Critical nucleus and nucleation barrier in an undercooled melt

A crystal nucleus in an undercooled melt gains free energy in proportion to its volume and pays for its interface in proportion to its area. The balance gives a critical radius r* and a barrier W*:

r* = 2 g Tm/(L ΔT)
W* = 16π g³ Tm²/(3 L² ΔT²)

Here g is the crystal–melt interface energy per area, Tm the melting temperature at a flat interface, L the latent heat per volume of crystal, and ΔT = Tm − T > 0 the undercooling at melt temperature T. Both formulas are derived below to leading order in ΔT, and then applied to a melt in a nitride-coated crucible.

1. Premises and conventions

(a) The melt is a pure substance, held at constant temperature T and constant pressure p. It is so large that one nucleus changes neither.

(b) The crystal is free of shear stress. Its volume per atom, v, depends neither on pressure nor, between T and Tm, on temperature.

(c) The interface energy g is isotropic. It depends neither on the curvature of the interface nor on temperature between T and Tm.

(d) The heat capacity of the melt minus that of the crystal, at constant pressure and for the same atoms, is a constant C per volume of crystal.

"Per volume of crystal" means: for the number of atoms that fill a unit volume of crystal. A latent heat per mass is therefore multiplied by the density of the crystal, not by that of the melt. L is positive when heat is absorbed on melting.

2. The work of forming a nucleus

At constant T and p, the minimum work needed to form a nucleus is the change in the Gibbs function of the whole system. Let n atoms pass from the melt into a crystal of volume V = n v and surface area A.

The melt loses n μm, where μm is its chemical potential at T and p. The crystal adds its Helmholtz function n f and the term p V = n p v. Curvature makes the pressure inside the crystal differ from p, but by premise (b) the crystal is incompressible, so f does not depend on its internal pressure. The sum f + p v is thus the chemical potential μc of the crystal at the outer pressure p. The interface adds g A. Hence

W = n (μc − μm) + g A.

Define the driving force per volume of crystal,

D = (μm − μc)/v.

Since n = V/v,

W = g A − D V.   (1)

In an undercooled melt the crystal has the lower chemical potential, so D is positive. Section 3 expresses it through the undercooling.

3. The driving force

At constant pressure the temperature derivative of a chemical potential is minus the entropy per atom. Let S(T) be the entropy of the melt minus that of the crystal, per volume of crystal. Then

dD/dT = −S(T).

At Tm the two phases coexist across a flat interface, so D(Tm) = 0. Equality of the chemical potentials also means that the enthalpy difference equals Tm times the entropy difference. The enthalpy difference at Tm is L, which gives

S(Tm) = L/Tm.

By premise (d), dS/dT = C/T. Integration from Tm to a temperature t gives

S(t) = L/Tm + C ln(t/Tm).

A second integration, from T to Tm, gives the driving force:

D(T) = ∫ S(t) dt from T to Tm
     = L ΔT/Tm − C [ΔT − T ln(Tm/T)].   (2)

To expand the bracket, put u = ΔT/Tm, so that T = Tm (1 − u). The bracket becomes

Tm [u + (1 − u) ln(1 − u)].

With ln(1 − u) = −u − u²/2 − …, the product (1 − u) ln(1 − u) equals −u + u²/2 + …. The terms linear in u cancel, and the bracket is Tm u²/2 to leading order. Therefore

D = (L ΔT/Tm) [1 − C ΔT/(2L) + terms of order ΔT²].

For small undercooling the leading term is

D = L ΔT/Tm.   (3)

4. The best shape and the critical size

For a given volume, equation (1) makes the work smallest when the area is smallest. By the isoperimetric theorem, that shape is the sphere. With V = 4πr³/3 and A = 4πr²,

W(r) = 4π g r² − (4π/3) D r³.   (4)

The first derivative is

dW/dr = 8π g r − 4π D r² = 4π r (2g − D r).

It is positive for 0 < r < 2g/D and negative for r > 2g/D. The work thus rises to a single maximum at

r* = 2g/D.

The second derivative, 8π g − 8π D r, equals −8π g at r*, which confirms the maximum.

At constant T and p a spontaneous change lowers the Gibbs function. A nucleus smaller than r* therefore lowers it by melting, and a larger one lowers it by growing. The critical nucleus is in equilibrium with the melt, but this equilibrium is unstable.

5. The barrier

Insert r* = 2g/D into equation (4):

Interface term: 4π g (4g²/D²) = 16π g³/D²
Volume term: (4π/3) D (8g³/D³) = 32π g³/(3D²)

Their difference is

W* = 16π g³/(3D²).   (5)

Equation (3) turns the radius and the barrier into

r* = 2 g Tm/(L ΔT),
W* = 16π g³ Tm²/(3 L² ΔT²).   (6)

No other shape gives an easier route. Let V* be the volume of the critical sphere. A crystal that grows continuously from zero volume to a volume above V* must pass through V*. At that moment its area is at least that of the critical sphere, so by equation (1) its work is at least W*. The sequence of spheres never needs more than W*. Hence W* is the lowest barrier between the melt and a growing crystal in the bulk.

6. Reading the result

Since D = 2g/r*, the barrier can also be written as

W* = (4π/3) g r*² = g A*/3,

where A* is the area of the critical sphere. The volume term pays back two thirds of the interface energy, and one third remains as the barrier.

With ρ = r/r*, equation (4) becomes

W/W* = 3ρ² − 2ρ³.

The work returns to zero at ρ = 3/2. Between ρ = 1 and ρ = 3/2 a nucleus already grows spontaneously, although its total work of formation is still positive.

For small relative changes of the inputs, the logarithm of equation (6) gives

δW*/W* = 3 δg/g + 2 δTm/Tm − 2 δL/L − 2 δ(ΔT)/ΔT,

with the four quantities varied independently. A relative error in g thus enters the barrier three times over. Halving the undercooling doubles r* and multiplies W* by four.

7. What the crucible wall changes

A nucleus that touches the wall replaces wall–melt interface by wall–crystal interface. Let their energies per area be gwm and gwc, let B be the contact area, and let Af be the area of crystal facing the melt. The surface part of the work is then

g Af + (gwc − gwm) B.

Call the wall non-wetting for the crystal under the melt if

gwc − gwm ≥ g.   (7)

The surface part is then at least g (Af + B). The sum Af + B is the complete surface of the crystal, which is at least the area of the sphere of equal volume. So a non-wetting wall cannot lower the barrier below W*. The argument uses no wall shape, and it therefore covers rough walls as well as flat ones.

Condition (7) contains no energy of an interface with gas. It is a separate premise from poor wetting of the wall by the melt under gas, whose contact angle depends on the wall–gas and melt–gas energies.

If instead |gwc − gwm| < g, take a flat, rigid wall and a spherical cap of radius r. Let θ be the contact angle measured through the crystal. Young's law, the balance of interface tensions along the wall, reads

gwm = gwc + g cos θ.

Write c = cos θ. The volume of the cap is

V = ∫ π(r² − z²) dz from z = r c to z = r
  = (π r³/3)(2 − 3c + c³).

Its curved area is 2πr²(1 − c), and its contact area is πr²(1 − c²). With gwc − gwm = −g c, the surface part of the work is

2π g r² (1 − c) − π g r² c (1 − c²) = π g r² (2 − 3c + c³).

Both the volume and the surface part are those of the full sphere times the same factor

q(θ) = (2 − 3c + c³)/4 = (2 + c)(1 − c)²/4.

Along this sequence of caps the critical radius is therefore still r*, while the barrier is q(θ) W*. As θ approaches π, c approaches −1 and q approaches 1, which joins the non-wetting case.

8. Illustration: a melt undercooled by 30 K in a nitride-coated crucible

Consider a model semiconductor melt with these assumed parameters:

Melting temperature: Tm = 1700 K
Latent heat per volume of crystal: L = 4 × 10⁹ J/m³
Crystal–melt interface energy: g = 0.4 J/m²
Heat capacity difference: C = 10⁵ J/(m³ K)
Wall energy difference: gwc − gwm = 0.5 J/m²

The wall energy difference exceeds g, so the coating satisfies condition (7) and the bulk barrier applies.

Step 1. The melt temperature is T = Tm − ΔT = 1670 K.

Step 2. Equation (3) gives the driving force D = 7.06 × 10⁷ J/m³.

Step 3. The critical radius is r* = 2g/D = 11.3 nm.

Step 4. The barrier is W* = 2.15 × 10⁻¹⁶ J, or 1340 eV.

Step 5. To check the small-undercooling step, put the full driving force (2) into equation (5). The barrier rises by 0.075 %.

Step 6. Compare the barrier with the thermal energy, where kB is the Boltzmann constant: W*/(kB T) = 9330.

To turn this ratio into a count, assume N = 10²⁸ independent sites in the melt, each carrying a critical nucleus with probability exp[−W*/(kB T)]. The expected number of critical nuclei at one instant is N exp[−W*/(kB T)]. Its base-10 logarithm is −4026, so the expected number is far below one.

Undercooling ΔT runs along the horizontal axis, and the curve shows W*/(kB T) from equation (6) with T = Tm − ΔT, at fixed Tm = 1700 K, L = 4 × 10⁹ J/m³ and g = 0.4 J/m². The ratio falls as ΔT grows, but it comes down to ln N, where one critical nucleus is expected among N = 10²⁸ sites, only at ΔT = 411 K. The melt at ΔT = 30 K lies far above that line.

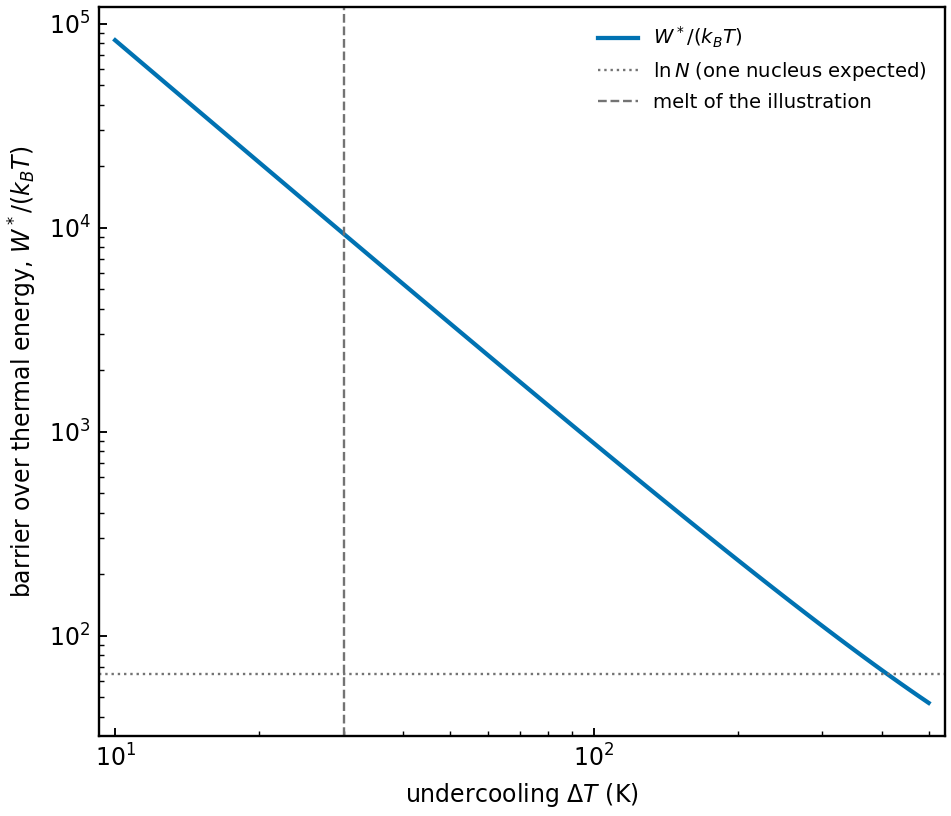

In this model, thermal fluctuations supply practically no critical nuclei at the stated undercooling, and the non-wetting coating offers no easier route. A crystal already present with a radius above 11.3 nm has passed the barrier and grows.